Microwave attenuation from the series resistance of a loaded slot

A silicon-organic modulator applies its microwave voltage across a narrow slot filled with an electro-optic organic material. The two silicon rails beside the slot carry the charging current, and their resistance takes power from the microwave. This guide derives the resulting attenuation. At each "Predict" line, cover what follows and write down your answer before reading on.

Premises and conventions

Two uniform metal conductors run along z and carry a voltage V(z) and a current I(z). These are peak phasors with time factor exp(iωt), where ω = 2πf.

(a) The conductors have series inductance L per length and no series resistance.

(b) Between them lies a lossless capacitance C₀ > 0 per length, which collects all electric field that bypasses the slot.

(c) In parallel with C₀ sits the slot branch: a junction capacitance C per length in series with the rail resistance R. Here the "junction" is the slot between the two rails. Current in the silicon flows across the line and not along it.

(d) L, C₀, C and R are positive and independent of frequency and voltage.

(e) The line is matched at its end, so there is a forward wave alone: V(z) = V(0) exp(−γz), with γ = α + iβ and α, β > 0. The amplitude attenuation α is in nepers per length. Power decays as exp(−2αz).

Step 1. The admittance of the slot branch

Predict: what is the unit of R?

A slice of length Δz has capacitance CΔz. Its resistance is R/Δz, because a longer slice offers the current a wider path. R is therefore measured in ohm metres. The impedance of the slice is

R/Δz + 1/(iωCΔz) = [R + 1/(iωC)]/Δz.

Its inverse, divided by Δz, is the branch admittance per length:

Y_s = 1/[R + 1/(iωC)] = iωC/(1 + iωRC).

Multiply numerator and denominator by 1 − iωRC:

Y_s = (ω²C²R + iωC)/(1 + ω²R²C²).

Adding iωC₀ gives the total shunt admittance Y = G + iωC_t, with

G = ω²C²R/(1 + ω²R²C²),
C_t = C₀ + C/(1 + ω²R²C²).

The resistance thus does two things. It creates a conductance G, and it makes the effective capacitance C_t fall with frequency.

Step 2. The propagation constant

Predict: which product of line quantities equals γ²?

Kirchhoff's laws for a slice, in the limit Δz → 0, read

dV/dz = −iωL I,
dI/dz = −Y V.

Differentiate the first and insert the second: d²V/dz² = iωL Y V. For the forward wave the left side is γ²V, so

γ² = iωL(G + iωC_t) = −ω²LC_t + iωLG.

Since γ² = α² − β² + 2iαβ, the real and imaginary parts give

β² − α² = ω²LC_t,
2αβ = ωLG.

The second equation already yields

α = ωLG/(2β).   (1)

A power balance confirms it. The current is I = γV/(iωL), so the wave carries P = ½Re(V*I) = β|V|²/(2ωL). The conductance absorbs ½G|V|² per length. Setting this equal to 2αP returns equation (1), including its factor of 2.

Step 3. Solving for the attenuation

Predict: if G is small compared with ωC_t, what does β become?

Define the loss ratio g = G/(ωC_t). The modulus of γ² is

α² + β² = ω²LC_t √(1 + g²).

Adding β² − α² = ω²LC_t and halving gives

β = ω√(LC_t) · √{[1 + √(1 + g²)]/2}.

Define the impedance Z₀(ω) = √(L/C_t), and note that ωL/[ω√(LC_t)] = Z₀. Equation (1) becomes

α = ½ Z₀ G K, with K = √{2/[1 + √(1 + g²)]}.   (2)

No approximation has been made so far. As g → 0, K → 1, which leaves the low-loss attenuation

a = Z₀(ω) ω²C²R / [2(1 + ω²R²C²)].   (3)

The impedance in this formula depends on frequency, because C_t does.

Step 4. How far can the low-loss formula be from the full one?

Predict: does formula (3) overestimate or underestimate α?

Since √(1 + g²) ≥ 1, K ≤ 1 and therefore α ≤ a. The low-loss formula never underestimates.

For a bound on the other side, squaring shows that √(1 + g²) ≤ 1 + g²/2. Hence K ≥ 1/√(1 + g²/4). The function (1 + y)^(−1/2) is convex and lies above its tangent 1 − y/2 at y = 0, so K ≥ 1 − g²/8. Together,

0 ≤ (a − α)/a ≤ g²/8.

Now find the largest g. With x = ωRC,

g = Cx/[C₀(1 + x²) + C] = C/[(C₀ + C)/x + C₀x].

The two terms in the last denominator have the fixed product C₀(C₀ + C). Their sum is least when they are equal, at x² = (C₀ + C)/C₀. Therefore

g_max = C/{2√[C₀(C₀ + C)]},

and at every frequency

(a − α)/a ≤ C²/[32 C₀(C₀ + C)].   (4)

For C = C₀ the bound is 1/64. The low-loss formula then holds within that fraction at all frequencies, including those near x = 1.

Step 5. The two ends of the spectrum

Predict: what power of f governs the start of the curve, and what stops its rise?

The expression for g tends to zero both as x → 0 and as x → ∞. So K → 1 at both ends, and the limits of a are also limits of the full α.

Low frequency, ωRC → 0: here C_t → C₀ + C, and

α → ½ Z_low ω²C²R, with Z_low = √[L/(C₀ + C)].

The attenuation starts as f² and is proportional to R. The slot capacitance sets the current, and the power that this current dissipates in the resistance is proportional to ω²C²R.

High frequency, ωRC → ∞: here C_t → C₀ and G → 1/R, so

α → Z_high/(2R), with Z_high = √(L/C₀).   (5)

The attenuation saturates and is now inversely proportional to R. The slot capacitor acts as a short circuit, and the rails form a plain shunt resistor across the line.

Between these ends, G rises with ω and C_t falls, so Z₀ rises. Their product a therefore climbs steadily towards Z_high/(2R). Since α ≤ a, the full attenuation stays below that ceiling at every finite frequency.

The f² law, continued upward, overshoots. The ratio of a to it is (Z₀/Z_low)/(1 + x²). From the expressions for C_t,

(Z₀/Z_low)² = (C₀ + C)(1 + x²)/[C₀(1 + x²) + C] ≤ 1 + x²,

so the ratio is at most 1/√(1 + x²).

The attenuation α, divided by its ceiling Z_high/(2R), is plotted against ωRC on logarithmic axes for C = C₀, with L, R and the capacitances held fixed. The full result of equation (2) starts along the f² law, bends away from it as ωRC approaches 1 and levels off below the ceiling. The f² law continues upward and crosses the ceiling.

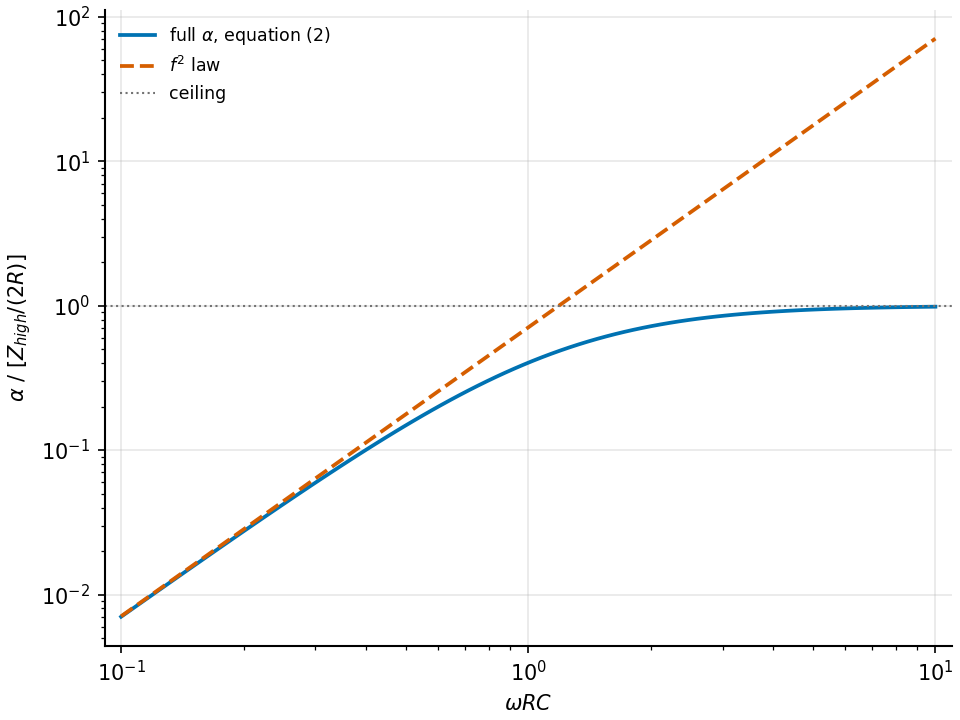

Step 6. What if the slot holds all the capacitance?

Predict: does the attenuation still saturate when C₀ = 0?

Set C₀ = 0 in γ² = iωLY. Then γ² = iωL/[R + 1/(iωC)], which approaches iωL/R at high frequency. Because √i = (1 + i)/√2,

α → √[ωL/(2R)].

This grows without limit. The ceiling in equation (5) thus rests on premise (b): some lossless capacitance must bypass the slot. Bound (4) also diverges as C₀ → 0: at C₀ = 0 the loss ratio is g = ωRC, which has no maximum.

Numerical illustration: a slot guide with lightly doped rails

Consider a model slot guide 1 mm long, driven at 40 GHz. The slot is 120 nm wide. Each rail is 220 nm high and 240 nm wide, and a silicon strip 70 nm thick and 1000 nm wide joins it to its metal conductor. Rails and strips hold 1 × 10¹⁷ mobile electrons per cm³.

The assumed parameters are an electron mobility μ = 700 cm²/(V s), a relative permittivity 3 of the organic filling, L = 4 × 10⁻⁷ H/m and C₀ = 1 × 10⁻¹⁰ F/m. The field in the slot and the current density in each silicon section are taken as uniform.

Predict: which silicon section contributes more resistance, the rail or the strip?

The resistivity is ρ = 1/(qnμ) = 8.92 × 10⁻⁴ Ω m, with q the elementary charge and n the electron density. A section of width w and thickness t contributes ρw/t to R. This factor w/t is 1.09 for the rail and 14.3 for the strip, so the strip dominates. With two sides in series,

R = 2ρ(w_rail/h_rail + w_strip/t_strip) = 0.0274 Ω m.

The slot is a parallel-plate capacitor with permittivity ε₀ε_org, where ε₀ is the vacuum permittivity and ε_org the relative permittivity of the filling:

C = ε₀ε_org h_rail/w_slot = 4.87 × 10⁻¹¹ F/m.

Is it consistent to treat the silicon as a resistor? The ratio of displacement to conduction current in it is ωε₀ε_Si ρ. With the static dielectric constant ε_Si = 11.7 at 300 K (compiled value, Ioffe Institute), the ratio is 0.023, which is below one twentieth.

The chain of results at 40 GHz is:

ωRC = 0.336
G = 3.69 S/m
C_t = 1.44 × 10⁻¹⁰ F/m
Z₀ = 52.7 Ω
a = ½Z₀G = 97.4 Np/m
α from equation (2) = 97.24 Np/m

Bound (4) allows a relative difference between a and α of at most 0.0050; the actual difference is 0.0013.

An amplitude ratio exp(−αℓ) over the length ℓ corresponds to a loss of 20αℓ/ln 10 decibels. The model guide therefore loses 0.845 dB over its 1 mm. The f² law alone would give 0.925 dB.

The ceiling Z_high/(2R) is 1150 Np/m. It belongs to the model with purely resistive silicon: the ratio ωε₀ε_Si ρ grows in proportion to f, so premise (c) must be tested again before the ceiling is applied to a higher drive frequency.